The smearing that a phonon calculation of undoped graphene can afford is set at K itself. For an absolute accuracy of 2 cm⁻¹, the limit is where a solid line leaves the grey band in Fig. 1. The purple parameter set allows about three times the smearing of the orange one. Convergence must not be judged at the neighbouring wave vector: the orange dashed curve returns to zero near 3.8 mHa, where the frequency at K is already about 12 cm⁻¹ too high. At K, thermal occupation blocks the interband transitions that soften the mode, and the shift is linear in $T$. Away from K, intraband transitions open and compensate this loss at low $T$.

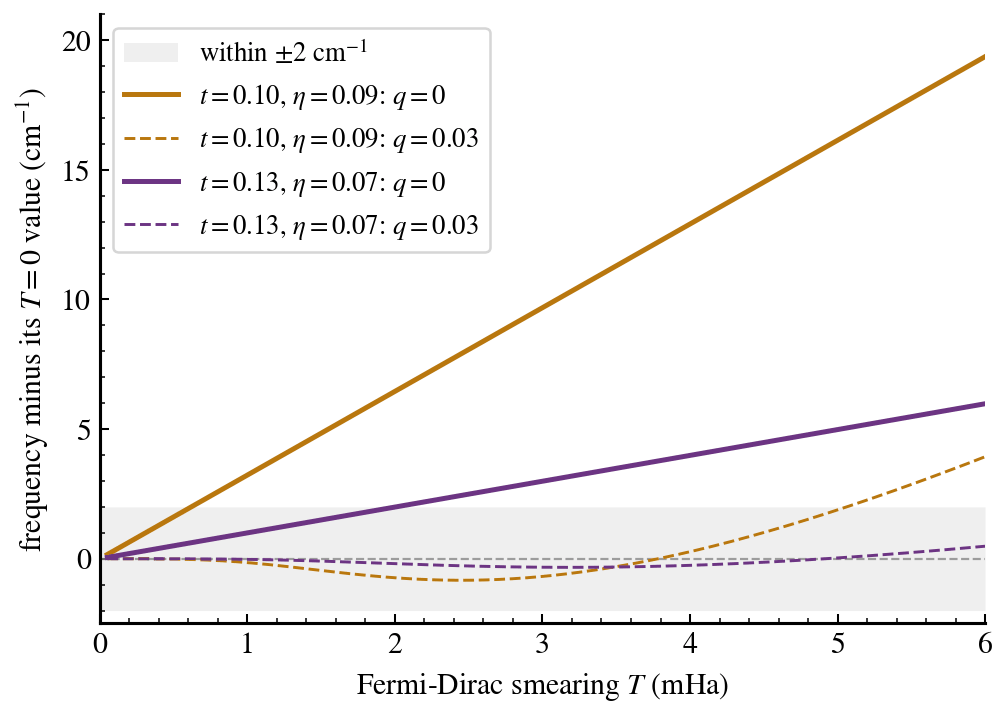

**Figure 1.** Smearing-induced shift of the $A_1'$ phonon at K (solid) and at a distance $q=0.03$ bohr⁻¹ from it (dashed), for two tight-binding parameter sets with hopping $t$ (Ha) and its change with bond length $\eta$ (Ha/bohr). Static response of the Dirac cones to leading order, with electronic sampling converged.

If the purpose is to extract the electron–phonon coupling from the kink at K, the choice changes. At $T=0$ the frequency rises by $\alpha q$ between the two wave vectors, which is 22 cm⁻¹ for the orange set and 9 cm⁻¹ for the purple. Smearing reduces this rise by the vertical distance between solid and dashed curves of one colour. At 2 mHa that distance is about 7 cm⁻¹ for orange and 2 cm⁻¹ for purple, or roughly a third and a quarter of the respective rises. The weaker coupling shrinks the error and the signal together, so at low $T$ the fractional loss is close to $(8\ln2/\pi)\,T/vq$, with $v$ the Fermi velocity. To keep it near 10%, we recommend 0.7 mHa for the orange set and 0.9 mHa for the purple; a smaller $q$ requires proportionally less smearing.